# Reading a reaction order from a spread

On Si(100)-2×1 the surface silicon atoms form dimers, each with two sites for hydrogen. In an equilibrium model at 700 K, H₂ leaves only from doubly occupied dimers, so the desorption rate is proportional to their fraction $d_2$. Hopping keeps the dimers in equilibrium at every coverage $\theta$, and different dimers do not interact. Pairing two single atoms on one dimer gains an energy $\varepsilon$, which enters through $K=e^{\varepsilon/k_BT}$; the nonzero value used is a rough typical one.

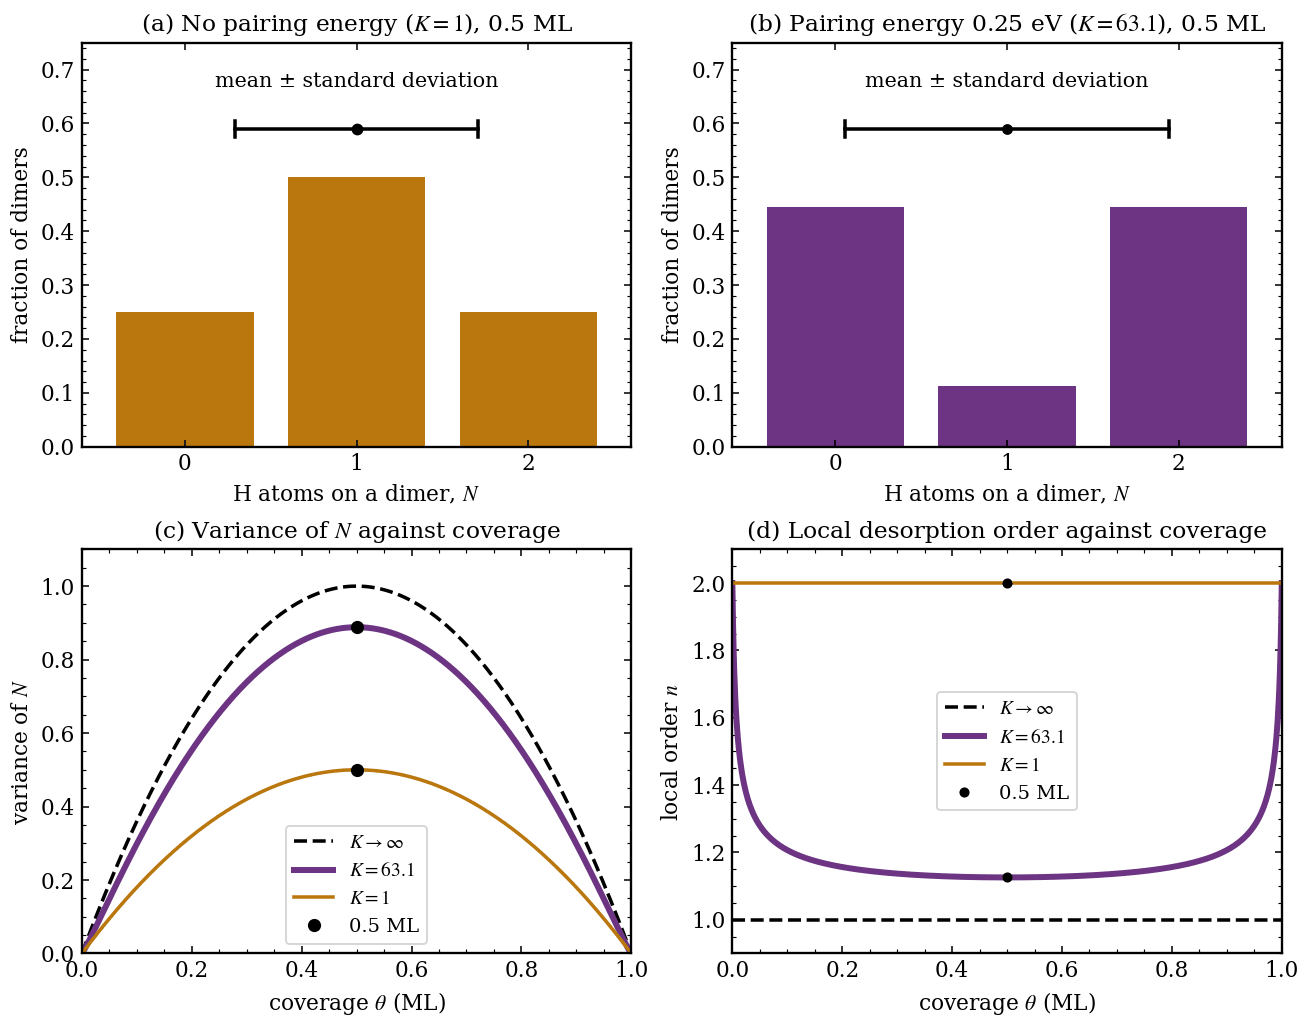

Let $N$ be the number of H atoms on a dimer, with mean $2\theta$ and variance $V$. Raise the hydrogen activity $z$ slightly. Two responses follow:

$$\delta(2\theta)=V\,\delta\ln z,\qquad \delta\ln d_2=2(1-\theta)\,\delta\ln z .$$

The first is the usual link between fluctuation and response. In the second, the weight of a full dimer grows as $z^2$, while the normalising sum grows locally as $z^{2\theta}$. The local order is $n=\delta\ln d_2/\delta\ln\theta$.

## Questions

1. Take $V$ at 0.5 ML from the bars in (a) and (b). If $z$ rises by 1%, by what percentage do $d_2$ and $\theta$ grow in each case? What are the two orders?
2. Show that, at any coverage between 0 and 1, $n$ for the purple curve is a ratio of two heights in (c). Evaluate it at 0.2 ML and test the result in (d).
3. Near the left edge of (c) the curves crowd together. Use (d) to find the slope with which the purple curve leaves the origin. Must this curve bend upwards anywhere between 0 and 0.1 ML?

## Solution

**1.** The mean is 1, so an empty or a full dimer deviates by one atom and a singly occupied dimer by none. The variance is therefore the sum of the outer bars, or one minus the middle bar:

$$V_a=1-0.50=0.50,\qquad V_b\approx1-0.11=0.89 .$$

At half coverage $2(1-\theta)=1$, so $d_2$ grows by 1% in both cases. The coverage grows by $V/(2\theta)=V$ times 1%: 0.50% in (a) and about 0.89% in (b). Hence

$$n_a=\frac{1}{0.50}=2,\qquad n_b\approx\frac{1}{0.89}\approx1.12 .$$

Pairing energy leaves the relative response of the full dimers unchanged here. It lowers the order by making the *coverage* respond more strongly, and the longer horizontal bar in (b) shows this larger response as a wider spread.

**2.** Dividing the two responses gives

$$n=\frac{2(1-\theta)}{V/(2\theta)}=\frac{4\theta(1-\theta)}{V}.$$

The numerator is itself a variance. If every atom had a partner, a dimer would hold two atoms with probability $\theta$ and none otherwise, giving $V=4\theta(1-\theta)$. That is the dashed curve. The order is thus the dashed height divided by the purple height. At 0.2 ML,

$$n\approx\frac{0.64}{0.55}\approx1.16,$$

which can be checked against the purple curve above 0.2 in (d).

**3.** At the left edge of (d), the purple curve climbs to the orange line. The height ratio from part 2 must therefore tend to 2. Since the dashed curve leaves the origin with slope 4, the purple curve leaves with slope 2, alongside the orange one.

At 0.1 ML, however, the purple curve in (c) has reached about 0.30, an average slope of 3. A curve that starts with slope 2 can average 3 only by steepening on the way. It must bend upwards near the origin before it bends over into the broad arch.

This hidden bend marks a change in how the atoms arrive on dimers. At vanishing coverage $V/(2\theta)\to1$, as for rare, single atoms; rare pairs would give 2. The many ways to place two atoms apart then outweigh the pairing energy. As coverage rises towards 0.5 ML, pairs take over, and the purple height grows from half the dashed height to about nine-tenths of it. The limit relies on equilibrium being maintained: if atoms are confined to their dimer rows, they eventually become too sparse to meet quickly enough.